# Asymmetry of the Compton profile beyond the impulse approximation: solution key

**Problem.** A single nonrelativistic electron in the ground state of a local potential $V$ receives momentum $\hbar q$ along $z$. Find the third moment of its energy-loss spectrum about the recoil energy. For a hydrogenic 1s state, give the scaling, the limiting regimes and the crossovers. Check the result for atomic H against the generalized oscillator strength (GOS).

**Conventions.** The nucleus is fixed, and the ground state $|0\rangle$ is real with a spherically symmetric density. The spectrum
$$S(q,E)=\sum_n|\langle n|e^{iqz}|0\rangle|^2\,\delta(E-E_n+E_0)$$
includes the elastic line $n=0$ and has unit area. The sum covers the continuum.

## (a) The moments

Since $e^{-iqz}He^{iqz}=H+\hbar qp_z/m+\hbar^2q^2/2m$, the moments about $\hbar^2q^2/2m$ are
$$M_k=\langle(A+B)^k\rangle,\qquad A=H-E_0,\quad B=\hbar qp_z/m .$$
With $A|0\rangle=0$ and vanishing odd moments of $p_z$,
$$M_1=0,\qquad M_2=\frac{\hbar^2q^2\langle p_z^2\rangle}{m^2},\qquad M_3=\langle BAB\rangle .$$
The double commutator gives $\langle p_zAp_z\rangle=\tfrac12\langle[p_z,[V,p_z]]\rangle=\tfrac12\hbar^2\langle\partial_z^2V\rangle$. For a spherical density and a central potential $\langle\partial_z^2V\rangle=\langle\nabla^2V\rangle/3$, so
$$M_3=\frac{\hbar^4q^2}{6m^2}\langle\nabla^2V\rangle .$$
The impulse approximation replaces $S$ by the distribution of $\hbar^2q^2/2m+\hbar qp_z/m$. This is even about the recoil energy, so its third moment is zero.

## (b) Dimensional analysis

The skewness is
$$\gamma=\frac{M_3}{M_2^{3/2}}=\frac{\hbar m\langle\nabla^2V\rangle}{6q\langle p_z^2\rangle^{3/2}} .$$
For a fixed state it falls as $1/q$.

For nuclear charge $Z$ the length is $a_0/Z$ and the energy $Z^2E_h$, where $E_h$ is the hartree. Define
$$\kappa=\frac{qa_0}{Z},\qquad \varepsilon=\frac{E}{Z^2E_h},\qquad y=\frac{\varepsilon-\kappa^2/2}{\kappa}.$$
The spectrum in $y$ then depends on $\kappa$ alone: in these variables, raising $Z$ at fixed $q$ is equivalent to lowering $q$ at fixed $Z$.

In atomic units $\nabla^2V=4\pi Z\delta(\mathbf r)$ and $|\psi(0)|^2=Z^3/\pi$, hence $\langle\nabla^2V\rangle=4Z^4$. Also $\langle p_z^2\rangle=Z^2/3$. In scaled form
$$\langle y^2\rangle=\frac13,\qquad \langle y^3\rangle=\frac{2}{3\kappa},\qquad \gamma=\frac{2\sqrt3}{\kappa}.$$
These hold for every $\kappa>0$. Before scaling, the third moment of $(E-q^2/2)/q$ is $2Z^4/(3q)$.

## (c) Small and large $\kappa$: the elastic line

The elastic line has weight $(1+\kappa^2/4)^{-4}$ and lies at $y=-\kappa/2$. Removing it from the third moment, with the origin and normalization unchanged, leaves
$$\langle y^3\rangle_{\rm inel}=\frac{2}{3\kappa}\left[1+\frac{3}{16}\frac{\kappa^4}{(1+\kappa^2/4)^4}\right].$$
The correction in the bracket tends to $3\kappa^4/16$ for $\kappa\ll1$ and to $3\cdot2^4/\kappa^4$ for $\kappa\gg1$. The two asymptotes cross at $\kappa=2$, where the correction has its maximum, $3/16$.

As $\kappa\to0$, weight proportional to $\kappa^2$ remains at finite excitation energies. Then $M_2$ and $M_3$ both scale as $\kappa^2$, and $\gamma$ diverges as $1/\kappa$.

## (d) Large $\kappa$ at fixed $y$: the line shape

Let $s=Z^2E_hS$. The GOS density is $df/d\varepsilon=(2\varepsilon/\kappa^2)s$. Bethe's hydrogenic result for the continuum, with $k=\sqrt{2\varepsilon-1}$, is
$$s=\frac{2^8\kappa^2[\kappa^2+(1+k^2)/3]}{D^3}\,\frac{e^{-2\phi/k}}{1-e^{-2\pi/k}},$$
$$D=[(k+\kappa)^2+1][(k-\kappa)^2+1],\qquad \phi=\arctan(k+\kappa)+\arctan(k-\kappa).$$
Inserting $k^2=\kappa^2+2\kappa y-1$ gives $D=4\kappa^2(1+y^2)$. The density in $y$ becomes
$$j=\kappa s=\frac{16}{3\kappa}\,\frac{1+y/2\kappa}{(1+y^2)^3}\,\frac{e^{-2\phi/k}}{1-e^{-2\pi/k}} .$$
For large $\kappa$, use $k=\kappa+y+O(1/\kappa)$, $\phi=\pi/2+\arctan y+O(1/\kappa)$ and $(1-e^{-2\pi/k})^{-1}=(k/2\pi)(1+\pi/k+\dots)$. The terms $\pm\pi/\kappa$ cancel, leaving
$$j=J_0(y)\left[1+\frac1\kappa\left(\frac{3y}{2}-2\arctan y\right)+O(\kappa^{-2})\right],\qquad J_0=\frac{8}{3\pi(1+y^2)^3}.$$
**Check.** With $J_0$ as weight, $\langle y^4\rangle_0=1$ and $\langle y^3\arctan y\rangle_0=5/12$. The correction therefore has third moment $(3/2-5/6)/\kappa=2/(3\kappa)$, as in (b).

**Peak.** Near $y=0$, $\ln j$ has slope $-6y-1/(2\kappa)$ to leading order. The maximum lies at $y=-1/(12\kappa)$, an energy shift of $-Z^2E_h/12$ that does not depend on $q$ at this order. The peak moves down although the skewness is positive.

The plot below shows the ratio $j/J_0$ for $\kappa=$ 5 and $\kappa=$ 10, from the full continuum expression and from the expansion to first order in $1/\kappa$. The ratio falls through the centre, which moves the peak down, but farther out it lies above one on the high-energy side and below one on the low-energy side. The weight $y^3$ favours these outer parts, and so the third moment is positive.

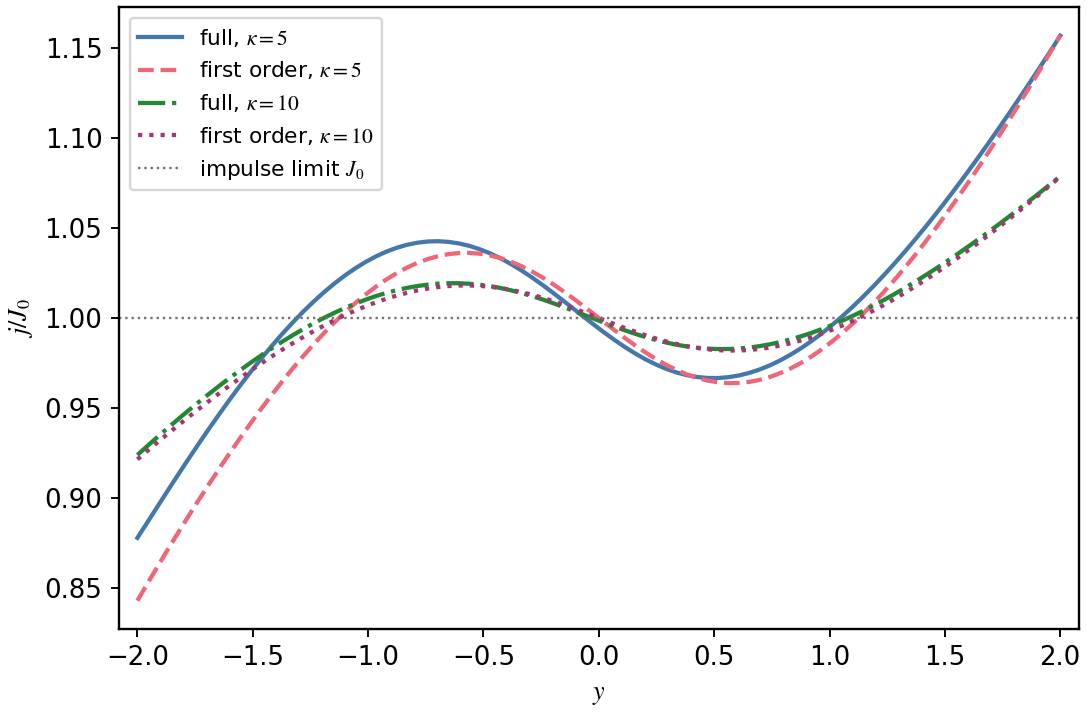

## (e) Large $y$ at fixed $\kappa$: the tail

For $y\gg\kappa$ and $\kappa y\gg1$, $k\simeq\sqrt{2\kappa y}$ and $\phi\to\pi$, so
$$\frac{j}{J_0}=\frac{1}{\sqrt2}\left(\frac y\kappa\right)^{3/2}\left[1-\frac{\pi}{\sqrt{2\kappa y}}+O(1/y)\right].$$
The leading ratio equals one at $y=2^{1/3}\kappa$, which sets the scale for leaving the impulse tail. Far beyond it $j\propto y^{-9/2}$. The third moment converges and the fourth diverges, so no finite kurtosis can be assigned to the hydrogenic spectrum.

## (f) Crossovers and numbers for atomic H ($Z=1$)

| Criterion | $\kappa$ | $q$ (Å⁻¹) |
|---|---|---|
| recoil energy = binding energy | 1 | 1.89 |
| recoil energy = rms width | $2/\sqrt3$ | 2.18 |
| largest elastic correction | 2 | 3.78 |
| skewness = 1 | $2\sqrt3$ | 6.55 |

For the GOS check, the discrete levels $n\ge1$ (now the principal quantum number) carry the weights
$$P_n=\frac{2^8n^7\kappa^2[(n^2-1)/3+n^2\kappa^2]}{(a_nb_n)^3}\left(\frac{a_n}{b_n}\right)^n,\qquad \begin{aligned}a_n&=(n-1)^2+n^2\kappa^2,\\ b_n&=(n+1)^2+n^2\kappa^2,\end{aligned}$$
at $\varepsilon_n=(1-1/n^2)/2$. Summing the levels up to $n=$ 200 and integrating over the continuum gives:

| $\kappa$ | $2/(3\kappa)$ | $\langle y^3\rangle$ from GOS | $\gamma=2\sqrt3/\kappa$ |
|---|---|---|---|
| 1 | 0.667 | 0.667 | 3.46 |
| 5 | 0.133 | 0.133 | 0.693 |
| 10 | 0.0667 | 0.0667 | 0.346 |

At $\kappa=$ 10 the recoil energy is 1360 eV and the rms width is 157 eV. The leading peak shift is −2.27 eV; the maximum of the full $j$ gives −2.26 eV.

**Final answer.** $\langle y^3\rangle=2/(3\kappa)$ and $\gamma=2\sqrt3\,Z/(qa_0)$.